Flash temperatures of exponential pad summits on silicon

Problem

A freshly conditioned polyurethane pad slides over a bare silicon wafer at V = 1 m/s, under a nominal pressure P of first 20 kPa and then 40 kPa. The wafer has thermal conductivity k_w = 130 W/(m K) (compiled value, Ioffe Institute). The pad is modelled by spherical summits of radius R; the number per unit nominal area higher than z is η exp(−z/s) for z ≥ 0. The following parameters are assumed, so the numerical results are the model's:

summit radius R = 100 µm
height scale s = 2 µm
summit density in the tail η = 50 mm⁻²
Hertz contact modulus of the pair E* = 200 MPa
friction coefficient μ = 0.5
pad conductivity k_p = 0.2 W/(m K)
wafer thermal diffusivity κ = 80 mm²/s

Find (a) the peak flash rise of one summit, (b) the mean peak rise and the fraction of contacts whose peak exceeds T_c = 2 K, (c) the number of contacts per unit area at both pressures, and (d) a bound on the cooling caused by the wafer's motion.

The premises are these.

1. Each summit forms an independent elastic Hertz contact of radius a, whose pressure p is unaltered by friction. The flat wafer lies at height d ≥ 0, and a summit with z > d has overlap w = z − d.
2. Friction releases the heat flux q = μVp. All of it enters the two solids, which conduct as half-spaces insulated outside the contact.
3. The flash rise is the steady rise that a contact's own heat produces above a background temperature common to both solids.
4. Parts (a) to (c) take the slow-sliding limit, in which the Péclet number Pe = Va/(2κ) tends to zero.

Result

The peak rise at overlap w is

T₀ = μVE*w/[2(k_w + k_p)].  (1)

With each contact counted once, the peak rises have the probability density

f(T₀) = (1/θ) exp(−T₀/θ), with mean θ = μVE*s/[2(k_w + k_p)].  (2)

This distribution is independent of P and R as long as P ≤ ηE*s√(πRs). Here θ = 0.768 K, and 7.40 % of the contacts exceed T_c at either pressure.

Solution

(a) Hertz theory gives, at distance r from the contact centre,

p = p₀√(1 − r²/a²), a = √(Rw), p₀ = 2E*a/(πR),

and the force F = (2π/3)p₀a² = (4/3)E*w√(Rw). The heat flux has the same shape as p, with central value q₀ = μVp₀.

A steady point source of power Q on a half-space of conductivity k raises the surface temperature at distance ρ by Q/(2πkρ). Dividing q at every point between wafer and pad in the ratio k_w : k_p therefore makes their surface temperatures equal. With k = k_w + k_p, and polar coordinates ρ, φ about the point of observation,

T = (1/(2πk)) ∫ (q/ρ) dA = (1/(2πk)) ∬ q dρ dφ.  (3)

A line through that point, at angle φ to the direction of the centre, cuts the contact in a chord of half-length b = √(a² − r² sin²φ). Along the chord q is a semi-ellipse of height q₀b/a, with integral πq₀b²/(2a). For r ≤ a, the lines with 0 ≤ φ < π give

T(r) = (q₀/(4ka)) ∫ (a² − r² sin²φ) dφ = (πq₀a/(4k)) [1 − r²/(2a²)].

For r > a some lines miss the contact and the others have b ≤ a, so the peak lies at the centre: T₀ = πμVp₀a/(4k). The product p₀a = 2E*a²/(πR) = 2E*w/π contains no R, and inserting it gives (1).

(b) The number of contacts per unit area is n = η exp(−d/s). Of these, η exp[−(d + w)/s] have an overlap greater than w. Their share is exp(−w/s), whatever the value of d. The overlap is thus exponentially distributed with mean s, and since (1) is linear in w, (2) follows. Numerically,

θ = (0.5 × 1 m/s × 2.00 × 10⁸ Pa × 2.00 × 10⁻⁶ m)/(2 × 130.2 W/(m K))
= (200 W/m)/(260.4 W/(m K)) = 0.768 K.

The fraction above T_c is exp(−T_c/θ) = exp(−2.60) = 0.0740.

(c) Let ⟨ ⟩ denote the average over contacts. The exponential distribution has ⟨(w/s)^(3/2)⟩ = Γ(5/2) = 3√π/4, so

⟨F⟩ = E*s√(πRs) = 2.00 × 10⁸ Pa × 2.00 × 10⁻⁶ m × 2.51 × 10⁻⁵ m = 10.0 mN.

Load balance gives n = P/⟨F⟩ and d = s ln(η/n). The premise d ≥ 0 becomes P ≤ η⟨F⟩ = 501 kPa, which both pressures satisfy.

At 20 kPa: n = 1.99 mm⁻² and d = 6.44 µm, with 0.148 contacts per mm² above T_c.
At 40 kPa: n = 3.99 mm⁻² and d = 5.06 µm, with 0.295 contacts per mm² above T_c.

Doubling the pressure doubles the number of contacts, and with it the number above T_c, while the mean power per contact stays at μV⟨F⟩ = 5.01 mW.

The threshold T for the peak rise is varied in the figure, which shows the number of hotter contacts per unit area, n exp(−T/θ), at V = 1 m/s for P = 20 kPa, for 40 kPa and for the model's limit d = 0, reached at 501 kPa. On the logarithmic axis the three lines are parallel, each falling by a factor e for every θ = 0.768 K. Pressure shifts a line without changing its slope, so the same 7.40 % of the contacts lie above T_c in each case.

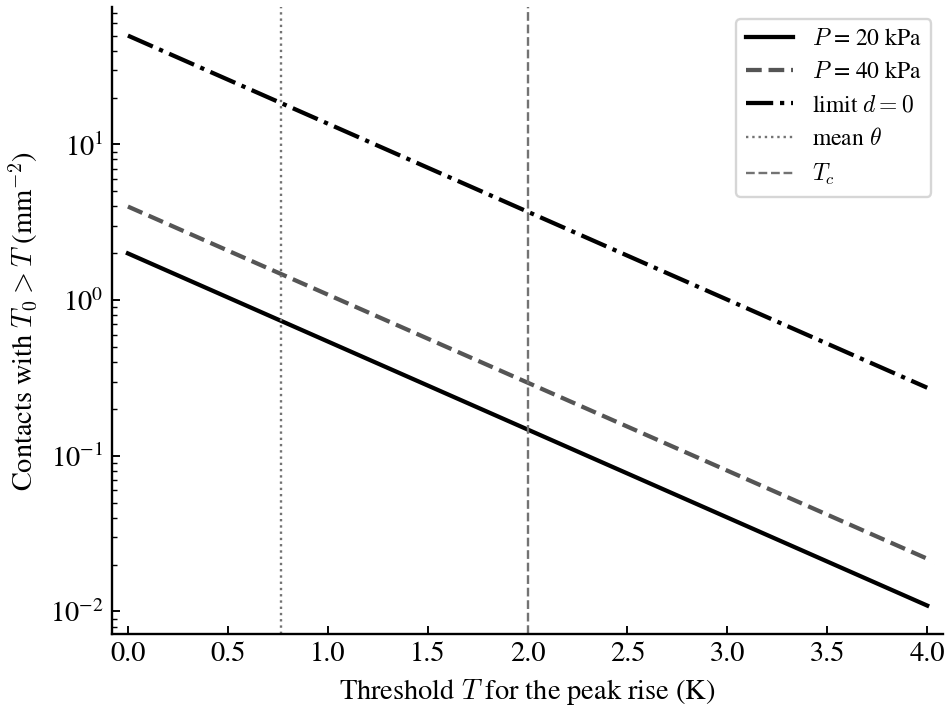

(d) The contact rests on the pad and moves over the wafer. Hold the flux entering the wafer at its value from (a). The steady moving-point-source solution multiplies the integrand of (3) by exp(−x), where x = Vρ(1 − cos φ)/(2κ) and φ is now the angle between the downstream direction and the vector from source to observation point.

Since 0 ≤ 1 − exp(−x) ≤ x, the wafer's rise at the contact centre falls by an amount δT ≥ 0 bounded by (3) with the extra factor x. The term in cos φ integrates to zero, and ∫ q dA = (2π/3)q₀a², so

δT ≤ Vq₀a²/(6kκ) = (4/(3π)) Pe T₀.

Write Pe = Pe_s√(w/s) and T₀ = θw/s, where

Pe_s = V√(Rs)/(2κ) = (1 m/s × 1.41 × 10⁻⁵ m)/(2 × 8.00 × 10⁻⁵ m²/s) = 0.0884.

Averaging with ⟨(w/s)^(3/2)⟩ = 3√π/4 gives ⟨δT⟩/θ ≤ Pe_s/√π. At this fixed flux, the motion lowers the wafer's mean central rise by at most 5.0 %, or 0.038 K.